## A silicon travelling-wave modulator with a high termination

**Problem.** A model silicon phase shifter of length $L$ = 3 mm is driven at $f$ = 30 GHz. The source has open-circuit peak amplitude $V_g$ = 2 V and impedance $Z_g$ = 50 Ω. The on-chip termination was designed to equal the line impedance $Z_0$, but came out 20 percent too high.

Assumed line parameters are:

- real line impedance $Z_0$ = 40 Ω
- amplitude attenuation at the drive frequency $\alpha$ = 0.15 mm⁻¹
- microwave phase index $n_m$ = 4.2
- optical group index $n_g$ = 3.8

Find the peak average voltage seen by the light, and the response in decibels relative to low frequency. Compare both with the design termination.

**Premises.** The line is uniform. The local optical phase shift per length is $\kappa v(z,t)$ with constant $\kappa$, and light passes once, towards $+z$. Phasors follow $v=\mathrm{Re}[V e^{i\omega t}]$, with $\omega=2\pi f$ and $\gamma=\alpha+i\omega n_m/c$. As $f\to0$, the model lets $\gamma L\to0$ at fixed real $Z_0$.

## Solution, with comments at each step

**At “two waves on the line”.** The voltage and current are

$$V(z)=V_+e^{-\gamma z}+V_-e^{\gamma z},\qquad I(z)=\frac{V_+e^{-\gamma z}-V_-e^{\gamma z}}{Z_0}.$$

The load condition $V(L)=Z_LI(L)$ gives

$$V_-=\rho V_+,\qquad \rho=\Gamma_Le^{-2\gamma L},\qquad \Gamma_L=\frac{Z_L-Z_0}{Z_L+Z_0}.$$

The factor $e^{-2\gamma L}$ appears because both amplitudes are referred to $z=0$, a full round trip by way of the load.

**At “too high by a given percentage”.** This excess is not the reflection coefficient. For $Z_L=(1+\delta)Z_0$, $\Gamma_L=\delta/(2+\delta)$. Here $Z_L$ = 48 Ω and $\Gamma_L$ = 0.0909.

**At “the launched amplitude”.** The source condition is $V(0)=V_g-Z_gI(0)$, or

$$V_+(1+\rho)=V_g-\frac{Z_g}{Z_0}V_+(1-\rho).$$

Collecting $V_+$ and setting $\Gamma_s=(Z_g-Z_0)/(Z_g+Z_0)$ gives

$$V_+=\frac{V_gZ_0}{(Z_0+Z_g)(1-\Gamma_L\Gamma_se^{-2\gamma L})}.$$

The denominator contains every echo. The first launched wave is $V_gZ_0/(Z_0+Z_g)$, and each round trip multiplies it by $\Gamma_L\Gamma_se^{-2\gamma L}$. The geometric series converges here, since that factor has magnitude 0.00411. With $\Gamma_s$ = 0.111, $|V_+|$ = 0.885 V.

**At “the voltage seen by light”.** Light entering at $t_0$ reaches $z$ at $t_0+zn_g/c$. It therefore meets the phasor $V(z)e^{ibz}$, with $b=\omega n_g/c$, multiplied by the common factor $e^{i\omega t_0}$. The total phase shift is

$$\Delta\phi(t_0)=\kappa L\,\mathrm{Re}\!\left[\bar V e^{i\omega t_0}\right],\qquad \bar V=\frac1L\int_0^L V(z)e^{ibz}\,dz.$$

**At “two different denominators”.** The forward wave varies as $e^{-(\gamma-ib)z}$ in this integral, and the backward wave as $e^{(\gamma+ib)z}$. Integration gives

$$\bar V=V_+\left[F_++\Gamma_Le^{-2\gamma L}F_-\right],$$

$$F_+=\frac{1-e^{-(\gamma-ib)L}}{(\gamma-ib)L},\qquad F_-=\frac{e^{(\gamma+ib)L}-1}{(\gamma+ib)L}.$$

Indices subtract for the co-travelling wave and add for the counter-travelling wave. If either denominator vanishes, its quotient takes the limiting value 1.

**At “insert the numbers”.** Inverse lengths become pure numbers when multiplied by $L$:

| Quantity | Value |
|---|---|
| $\omega n_m/c$ | 2.64 mm⁻¹ |
| $b$ | 2.39 mm⁻¹ |
| Real part of $(\gamma-ib)L$ | 0.450 |
| Imaginary part of $(\gamma-ib)L$ | 0.755 |
| $\lvert F_+\rvert$ | 0.786 |
| $\lvert\Gamma_Le^{-2\gamma L}F_-\rvert$ | 0.00601 |

The terms in the bracket are added as complex numbers before the magnitude is taken. The result is $|\bar V|$ = **0.696 V** peak.

**At “relative to low frequency”.** As $\gamma L$ and $bL$ tend to zero, both $F_+$ and $F_-$ tend to 1. Then

$$\bar V(0)=\frac{V_gZ_0}{Z_0+Z_g}\,\frac{1+\Gamma_L}{1-\Gamma_L\Gamma_s}=V_g\frac{Z_L}{Z_L+Z_g}.$$

The line impedance has cancelled, leaving the divider formed by source and load. Its value is 0.980 V. With the response defined as $20\log_{10}|\bar V(f)/\bar V(0)|$, the answer is **−2.97 dB**.

**At “compare with the design termination”.** Setting $\Gamma_L=0$ removes the backward wave and reduces the echo denominator to 1:

| Termination | $\bar V(0)$ (V) | $\lvert\bar V(f)\rvert$ (V) | Response (dB) |
|---|---|---|---|
| Design, $Z_L=Z_0$ | 0.889 | 0.699 | −2.09 |
| As made | 0.980 | 0.696 | −2.97 |

The high termination multiplies the low-frequency voltage by 1.102 and the voltage at the drive frequency by 0.9949. The second factor departs from 1 by less than a fifth as much as the first. The normalised response falls by 0.888 dB, chiefly because its low-frequency reference has risen.

The termination excess $\delta$ is varied in the plot of $\bar V(0)$ and $|\bar V(f)|$, with $f$ = 30 GHz, $L$ = 3 mm, $V_g$ = 2 V, $Z_g$ = 50 Ω, $Z_0$ = 40 Ω and the assumed attenuation and indices held fixed. The low-frequency voltage climbs steadily with $\delta$, while the voltage at the drive frequency stays nearly level, so the gap between them widens.

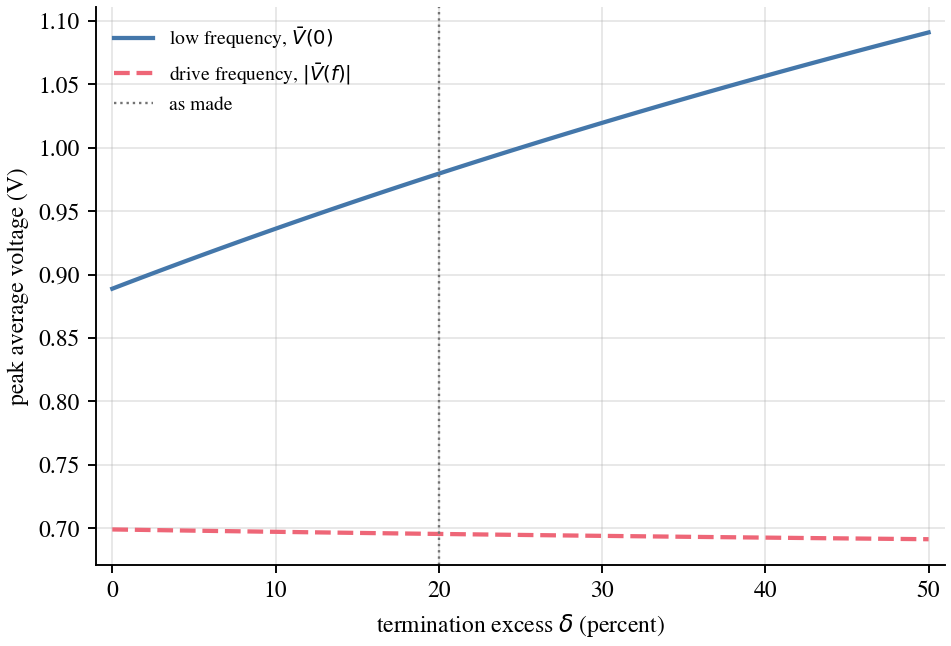

